# Co-ion deficit in a slit: the low-potential assumption

## Result and conventions

- Slit between two parallel walls at $x=\pm w/2$, in equilibrium with a reservoir of 1:1 electrolyte of concentration $c_0$ (number density $n_0=N_Ac_0$).
- Both walls are held at the potential $\psi_s$, measured from the reservoir. Its sign is that of the co-ion charge.
- Model: point ions, uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, mean-field (Poisson–Boltzmann) statistics.
- Scaled variables, with $e$ the elementary charge and $k$ the Boltzmann constant:

$$y=\frac{e|\psi|}{kT},\qquad y_s=\frac{e|\psi_s|}{kT},\qquad \lambda=\sqrt{\frac{\varepsilon kT}{2n_0e^2}},\qquad u=\frac{x}{\lambda},\qquad K=\frac{w}{2\lambda}.$$

The gap-averaged co-ion concentration at low potential is

$$\frac{\langle c\rangle}{c_0}=1-y_s\,\frac{\tanh K}{K}. \tag{1}$$

Assumption examined: $y_s\ll1$. All other premises stay in force.

## Where it enters

The starting equations hold at any $y_s$ within the model:

$$\frac{d^2y}{du^2}=\sinh y,\qquad y(\pm K)=y_s,\qquad \frac{c}{c_0}=e^{-y}. \tag{2}$$

Small $y_s$ is used twice.

1. **In the field equation:** $\sinh y\to y$. The solution is then $y_1=y_s\cosh u/\cosh K$.
2. **In the Boltzmann factor:** $e^{-y}\to1-y$. Averaging $y_1$ over the gap gives $y_s\tanh K/K$, hence (1).

The two steps fail at different orders:

- $\sinh y=y+y^3/6+\dots$ has no quadratic term.
- $e^{-y}=1-y+y^2/2-\dots$ has one.

## First correction

**Field.** Write $y=y_sf_1(u)+y_s^2f_2(u)+O(y_s^3)$ and insert it in (2). At second order,

$$f_2''=f_2,\qquad f_2(\pm K)=0.$$

The general solution is $A\cosh u+B\sinh u$. The two wall conditions give $A\cosh K=0$ and $B\sinh K=0$, so $f_2=0$. The linear profile is therefore correct through second order.

**Concentration.** The whole second-order term comes from the Boltzmann factor:

$$\frac{\langle c\rangle}{c_0}=1-\langle y_1\rangle+\tfrac12\langle y_1^2\rangle+O(y_s^3).$$

With $\cosh^2(u)=\tfrac12\,\frac{d}{du}(u+\sinh u\cosh u)$,

$$\langle y_1^2\rangle=\frac{y_s^2}{K\cosh^2(K)}\int_0^K\cosh^2(u)\,du
=\frac{y_s^2}{2}\left(\frac{\tanh K}{K}+\frac{1}{\cosh^2(K)}\right).$$

Hence

$$\boxed{\frac{\langle c\rangle}{c_0}=1-y_s\frac{\tanh K}{K}+\frac{y_s^2}{4}\left(\frac{\tanh K}{K}+\frac1{\cosh^2(K)}\right)+O(y_s^3)} \tag{3}$$

Divide the correction by the linear deficit:

$$r=\frac{y_s}{4}\left(1+\frac{K}{\sinh K\cosh K}\right). \tag{4}$$

The series of $\sinh K/K$ and of $\cosh K$ have positive coefficients, so $K/(\sinh K\cosh K)$ falls from 1 to 0 as $K$ grows. Thus $r$ falls from $y_s/2$ in a narrow slit to $y_s/4$ in a wide one. Widening the gap at fixed $y_s$ at most halves the relative correction.

**Counter-ion.** Its Boltzmann factor is $e^{+y}$. The linear term changes sign and the quadratic term does not. Linear theory makes the counter-ion excess equal to the co-ion deficit; the second-order term raises both mean concentrations by the same amount.

## Two limits as checks

**Narrow slit, $K\to0$.** The potential is $y_s$ throughout, so $\langle c\rangle/c_0=e^{-y_s}=1-y_s+y_s^2/2-\dots$. Both terms of the bracket in (3) tend to 1, which gives the same quadratic term.

**Wide slit, $K\to\infty$.** Each wall acts alone. With $s$ the distance from the wall in units of $\lambda$, the first integral of (2) is $dy/ds=-2\sinh(y/2)$. Since $1-e^{-y}=2e^{-y/2}\sinh(y/2)$,

$$\int_0^\infty(1-e^{-y})\,ds=\int_0^{y_s}e^{-y/2}\,dy=2\left(1-e^{-y_s/2}\right)=y_s-\frac{y_s^2}{4}+\dots$$

Equation (3), multiplied by $K$, gives the same two terms for the deficit per wall.

## Sign of the error at any potential

Equation (1) overstates the deficit for every $y_s>0$, not just to second order.

- $y\ge0$: at a negative interior minimum, (2) would give $y''=\sinh y<0$, which a minimum excludes.
- $y\le y_1$: let $d=y_1-y$, which vanishes at the walls. Then $d''=y_1-\sinh y\le d$, because $\sinh y\ge y$. At a negative minimum this would give $d''<0$, again excluded.
- Therefore $\langle e^{-y}\rangle\ge\langle e^{-y_1}\rangle\ge1-\langle y_1\rangle$. The last step is strict, since $e^{-y_1}>1-y_1$ for $y_1>0$.

## Size in a nitride gap with bifluoride

Model system: a gap of 5 nm between nitride walls, with a reservoir at 0.1 M. Bifluoride, HF₂⁻, is taken as the sole anion, paired with a monovalent cation; its dissociation is left out. The walls are negative, so bifluoride is the co-ion.

Assumed parameters: $T=$ 298 K, $\varepsilon_r=$ 78, $|\psi_s|=$ 20 mV.

These give

- $\lambda=$ 0.959 nm and $K=$ 2.61;
- $y_s=$ 0.779;
- linear deficit $y_s\tanh K/K=$ 0.295;
- second-order correction $+$0.0608 in $\langle c\rangle/c_0$;
- ratio $r=$ 0.206.

The correction thus removes 20.6 percent of the linear deficit. In concentration it adds 6.08 mol/m³ of bifluoride to the gap average.

**Comparison with the full equation.** Let $m$ be the midplane value of $y$. Multiplying (2) by $dy/du$ and integrating from the midplane gives

$$\left(\frac{dy}{du}\right)^2=2(\cosh y-\cosh m),$$

so

$$K=\int_m^{y_s}\frac{dy}{\sqrt{2(\cosh y-\cosh m)}},\qquad
\frac{\langle c\rangle}{c_0}=\frac1K\int_m^{y_s}\frac{e^{-y}\,dy}{\sqrt{2(\cosh y-\cosh m)}}.$$

The first relation fixes $m=$ 0.113; the second then gives the mean.

| Level | $\langle c\rangle/c_0$ | Mean bifluoride (mol/m³) |
|---|---:|---:|
| Linear, (1) | 0.705 | 70.5 |
| Second order, (3) | 0.765 | 76.5 |
| Full equation (2) | 0.758 | 75.8 |

The linear value lies below the full one by 0.054 in $\langle c\rangle/c_0$. The second-order value lies above it by 0.0071. The first correction removes more than half of the linear error here.

Keeping the quadratic term of the Boltzmann factor turns (1) into (3); both are plotted against the wall potential for the gap of 5 nm, with the reservoir at 0.1 M, $T=$ 298 K and $\varepsilon_r=$ 78. The two curves leave the reservoir value together and separate as $|\psi_s|$ grows. The single point, the full equation at 20 mV, lies between them and closer to the second-order curve.

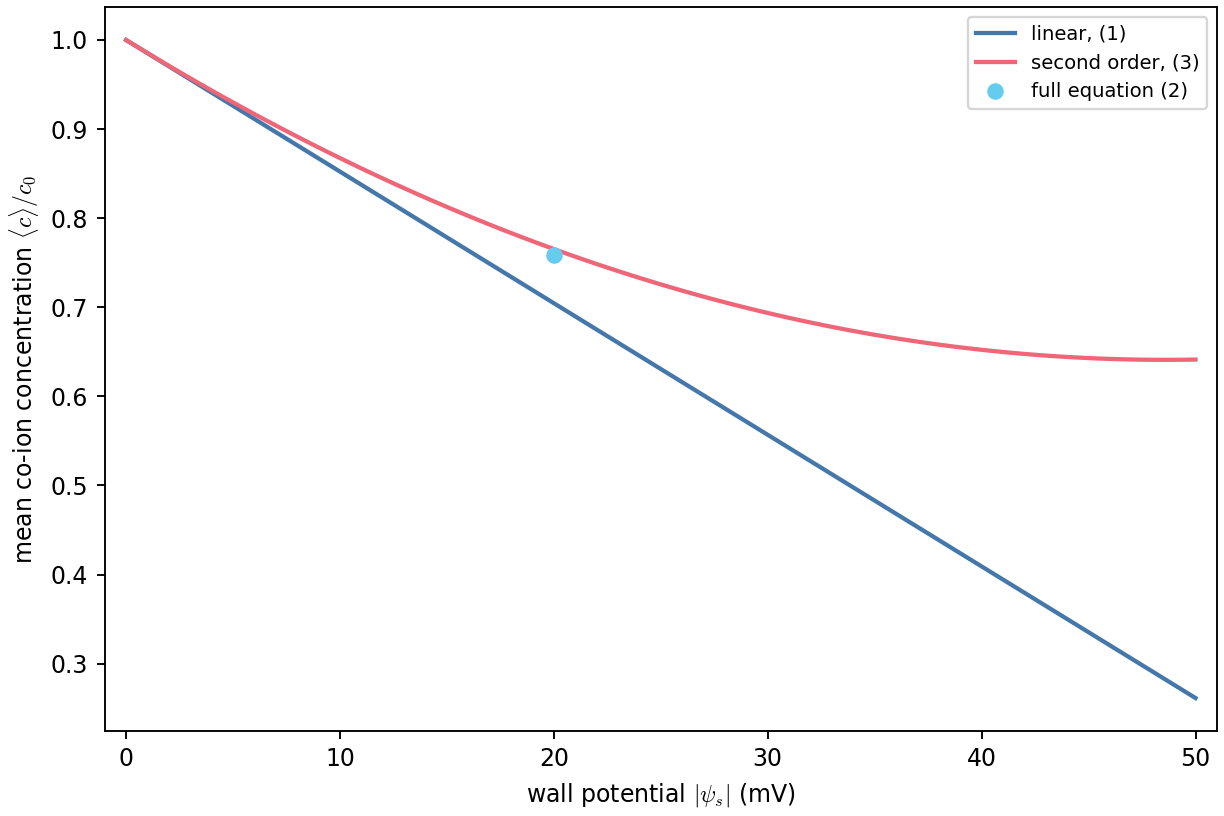

**Potential for a chosen tolerance.** Setting $r=\delta$ in (4) gives

$$|\psi_s|=\frac{kT}{e}\,\frac{4\delta}{1+K/(\sinh K\cosh K)}.$$

For $\delta=$ 0.1 in this gap, $|\psi_s|=$ 9.72 mV. The assumed wall potential exceeds this value, so the quadratic term is needed at that tolerance.